# Sonic evaporation from a laser-heated surface: the Knudsen-layer jump

Atoms leave an evaporating surface with forward velocities and become a drifting gas through collisions in a thin Knudsen layer. Three conservation laws connect the surface temperature to the state of the gas beyond this layer. The problems below derive the connection and apply it to pulsed-laser evaporation of aluminium.

## Premises and conventions

The $x$ axis points away from the surface, and velocities are measured relative to the surface. The layer is planar and steady. The vapour is a monatomic ideal gas of atomic mass $m$ that carries translational energy alone, and it neither absorbs laser light nor ionises within the layer.

- **Emission.** Atoms with $v_x>0$ at the surface follow a Maxwellian at rest, with the surface temperature $T_s$ and the density $n_s$ of saturated vapour at $T_s$. Every atom that returns sticks.
- **Outer edge.** The gas is a Maxwellian of density $n$ and temperature $T$ that drifts at speed $u$.
- **Return.** Atoms with $v_x<0$ at the surface follow the backward part of the outer Maxwellian, multiplied by an unknown factor $\beta$. This is Anisimov's trial distribution.

With $c_s=\sqrt{2k_BT_s/m}$ and $c=\sqrt{2k_BT/m}$, the distribution at the surface is

$$
f=\begin{cases}
\dfrac{n_s}{\pi^{3/2}c_s^3}\,e^{-v^2/c_s^2}, & v_x>0,\\
\dfrac{\beta n}{\pi^{3/2}c^3}\,e^{-[(v_x-u)^2+v_y^2+v_z^2]/c^2}, & v_x<0.
\end{cases}
$$

The dimensionless unknowns are

$$
\tau=\sqrt{T/T_s}=c/c_s,\qquad \nu=n/n_s,\qquad \beta .
$$

The speed ratio $s=u/c$ is prescribed.

## Problem 1: Fluxes of the emitted atoms and of the outer gas

Find the fluxes of atom number, normal momentum and energy for the emitted atoms and for the gas at the outer edge.

**Solution.** Set $w=v_x/c$. Integration over $v_y$ and $v_z$ leaves the normal distribution $\varphi(w)=e^{-(w-s)^2}/\sqrt\pi$, and the mean of $v_y^2+v_z^2$ is $c^2$. If $\langle w^k\rangle$ denotes the integral of $w^k\varphi$ over the relevant range of $w$, the fluxes are

$$
nc\,\langle w\rangle,\qquad mnc^2\langle w^2\rangle,\qquad \tfrac12 mnc^3\left(\langle w^3\rangle+\langle w\rangle\right).
$$

For the outer gas, $w$ runs over all values, which gives $\langle w\rangle=s$, $\langle w^2\rangle=s^2+\tfrac12$ and $\langle w^3\rangle=s^3+\tfrac32s$. Its fluxes are therefore

$$
nc\,s,\qquad mnc^2\left(s^2+\tfrac12\right),\qquad \tfrac12mnc^3\left(s^3+\tfrac52s\right).
$$

For emission, replace $n,c$ by $n_s,c_s$, set $s=0$ and integrate over $w>0$. The first and third moments are both $1/(2\sqrt\pi)$, and the second is $\tfrac14$. The emitted fluxes are

$$
\frac{n_sc_s}{2\sqrt\pi},\qquad \frac{mn_sc_s^2}{4},\qquad \tfrac12mn_sc_s^3\,\frac{1}{\sqrt\pi}.
$$

## Problem 2: Fluxes of the returning atoms

Evaluate the moments $A_k=\int_{-\infty}^0w^k\varphi\,dw$ that describe the atoms flying back to the surface.

**Solution.** The substitution $t=w-s$ gives the first two moments:

$$
A_0=\tfrac12\operatorname{erfc}(s),\qquad
A_1=sA_0-\frac{e^{-s^2}}{2\sqrt\pi}.
$$

Since $\varphi'=-2(w-s)\varphi$, integration by parts for $k\ge1$ gives

$$
A_{k+1}=sA_k+\tfrac{k}{2}A_{k-1}.
$$

The boundary term vanishes because $w^k=0$ at $w=0$. Hence

$$
A_2=sA_1+\tfrac12A_0,\qquad A_3=sA_2+A_1.
$$

The energy moment is $A_3+A_1=sA_2+2A_1$. The full-range moments obey the same rule, since

$$
s\left(s^2+\tfrac12\right)+2s=s^3+\tfrac52s .
$$

So for the outer gas and for the returning atoms alike, the energy moment equals $s$ times the momentum moment plus twice the number moment. This makes the next step short.

## Problem 3: The temperature jump

Write the three balances and eliminate $\nu$ and $\beta$ to find $T/T_s$.

**Solution.** Emitted plus returning flux equals outer flux. With the returning part moved to the right, and with the common factors of $n_s$, $c_s$ and $m$ divided out, the balances read

$$
\frac{1}{2\sqrt\pi}=\nu\tau P,\qquad P=s-\beta A_1, \tag{1}
$$

$$
\frac14=\nu\tau^2Q,\qquad Q=s^2+\tfrac12-\beta A_2, \tag{2}
$$

$$
\frac1{\sqrt\pi}=\nu\tau^3(sQ+2P). \tag{3}
$$

Equations (1) and (2) give $\nu P=1/(2\sqrt\pi\,\tau)$ and $\nu Q=1/(4\tau^2)$. Inserted in (3), they yield

$$
\frac1{\sqrt\pi}=\frac{s\tau}{4}+\frac{\tau^2}{\sqrt\pi}
\quad\Longrightarrow\quad
\tau^2+\frac{\sqrt\pi\,s}{4}\,\tau-1=0.
$$

The product of the two roots is $-1$, so one root is positive:

$$
\boxed{\sqrt{\frac{T}{T_s}}=\tau=\sqrt{1+\frac{\pi s^2}{64}}-\frac{\sqrt\pi\,s}{8}}
$$

For $s>0$ the quadratic gives $\tau^2<1$. The drifting vapour is colder than the surface.

## Problem 4: The density jump and the returning fraction

Find $\nu$, $\beta$ and the fraction $r$ of emitted atoms that return.

**Solution.** Let $g=\nu\beta$. Equations (1) and (2) are linear in $\nu$ and $g$:

$$
s\nu-A_1g=\frac{1}{2\sqrt\pi\,\tau},\qquad
\left(s^2+\tfrac12\right)\nu-A_2g=\frac1{4\tau^2}.
$$

Elimination of either unknown produces the factor

$$
D=sA_2-\left(s^2+\tfrac12\right)A_1=\tfrac12(sA_0-A_1)=\frac{e^{-s^2}}{4\sqrt\pi},
$$

where the relations for $A_2$ and $A_1$ from Problem 2 were used in turn. To isolate $\nu$, multiply the first equation by $A_2$, the second by $A_1$, and subtract:

$$
\boxed{\frac{n}{n_s}=\nu=e^{s^2}\left(\frac{2A_2}{\tau}-\frac{\sqrt\pi\,A_1}{\tau^2}\right)}
$$

To isolate $g$, multiply the first by $s^2+\tfrac12$, the second by $s$, and subtract:

$$
g=e^{s^2}\left(\frac{2s^2+1}{\tau}-\frac{\sqrt\pi\,s}{\tau^2}\right),\qquad \beta=\frac g\nu .
$$

The net number flux is the emitted flux times $1-r$. Therefore

$$
\boxed{r=1-\frac{nu}{n_sc_s/(2\sqrt\pi)}=1-2\sqrt\pi\,\nu\tau s}
$$

The limit $s=0$ checks the signs. There $\tau=\nu=\beta=1$ and $r=1$: the vapour is saturated, and as many atoms return as leave.

## Problem 5: The sonic values

Evaluate the jump for an outer flow at Mach 1, and verify the three balances.

**Solution.** The sound speed of a monatomic ideal gas is $\sqrt{5k_BT/(3m)}$. Setting $u$ equal to it gives $s=\sqrt{5/6}$. The pressures are $p=nk_BT$ and $p_s=n_sk_BT_s$, so $p/p_s=\nu\tau^2$.

| Quantity | Value at Mach 1 |
|---|---|
| $T/T_s$ | 0.669 |
| $n/n_s$ | 0.308 |
| $p/p_s$ | 0.206 |
| $\beta$ | 6.29 |
| $r$ | 0.184 |

Thus 18.4 percent of the emitted atoms return. The ratios contain neither $m$ nor $T_s$, so under the stated premises they hold for any monatomic vapour at Mach 1.

The returning fraction $r$ drops steeply when the outer flow starts to move, but is nearly flat close to Mach 1. The plot shows it with the temperature, density and pressure ratios against the Mach number $s\sqrt{6/5}$, the only parameter of the jump. At the right-hand edge the curves reach the sonic values tabulated above.

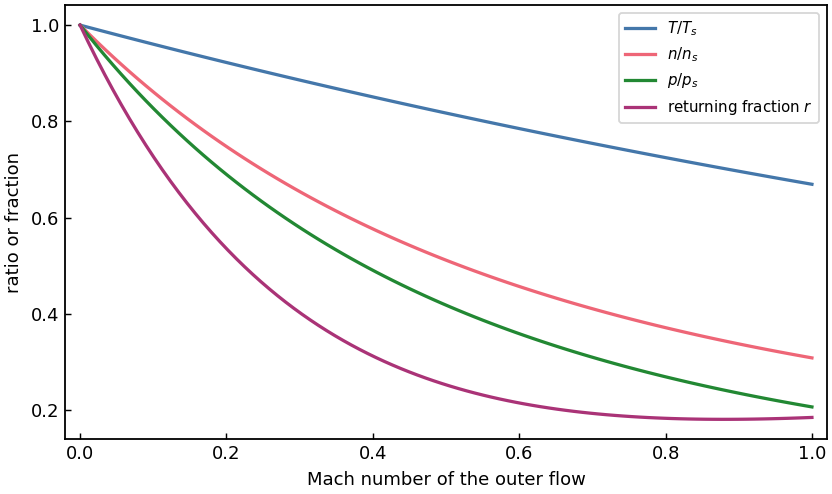

The next table inserts these values in the balances. The units are $n_sc_s$ for number, $mn_sc_s^2$ for momentum and $\tfrac12mn_sc_s^3$ for energy.

| Flux | Emitted | Returning | Outer edge |
|---|---|---|---|
| Number | 0.2821 | -0.0520 | 0.2301 |
| Momentum | 0.2500 | 0.0249 | 0.2749 |
| Energy | 0.5642 | -0.0510 | 0.5132 |

In each row the first two entries add up to the third, apart from rounding. Returning atoms reduce the number and energy fluxes but increase the momentum flux, because $v_x^2$ is positive for both directions.

## Problem 6: Aluminium under nanosecond pulses

A laser pulse holds an aluminium surface at 3500 K for 10 ns. The atomic mass is 26.98 amu, and the saturated vapour pressure at this temperature is assumed to be $p_s=$ 1 MPa. Take the steady layer with a sonic outer edge to hold throughout this interval. Find the state of the vapour, the recoil pressure and the number of atoms removed per pulse.

**Solution.**

*Temperature and speed.* The jump gives $T=\tau^2T_s=$ 2340 K. The drift speed is the sound speed at this temperature, $u=\sqrt{5k_BT/(3m)}=$ 1100 m/s. Neither value depends on the assumed pressure.

*Density.* The ideal-gas law gives $n_s=p_s/(k_BT_s)=$ 2.07 × 10¹⁹ cm$^{-3}$. At the outer edge the model has $n=\nu n_s=$ 6.38 × 10¹⁸ cm$^{-3}$ and a static pressure of 0.206 MPa.

*Recoil pressure.* The surface feels the whole momentum flux, not the static pressure alone:

$$
p_r=nk_BT+mnu^2=\tfrac83\,nk_BT .
$$

This amounts to 0.550 MPa. Emission supplies $p_s/2=$ 0.500 MPa of it, and the returning atoms supply the remaining 0.0498 MPa.

*Removal per pulse.* The net flux is $nu=$ 6.99 × 10²³ cm$^{-2}$ s$^{-1}$. Multiplied by the duration, it gives 6.99 × 10¹⁵ atoms per cm$^2$ and pulse. An estimate from the emitted flux alone would ignore the return and be too large by the factor $1/(1-r)=$ 1.23.

*Energy per removed atom.* The outer flow carries $\tfrac52k_BT+\tfrac12mu^2=\tfrac{10}{3}k_BT$ per atom, or 0.673 eV. An emitted atom carries $2k_BT_s=$ 0.603 eV on average. The first value is larger, although the outer gas is colder, because a returning atom brings back less than the emitted average.

For a deposition model, $T$, $n$ and $u$ are the inlet conditions of the expanding plume. At fixed $T_s$, the densities, pressures and removed dose of this model scale in proportion to $p_s$, so another value of the vapour pressure rescales them directly.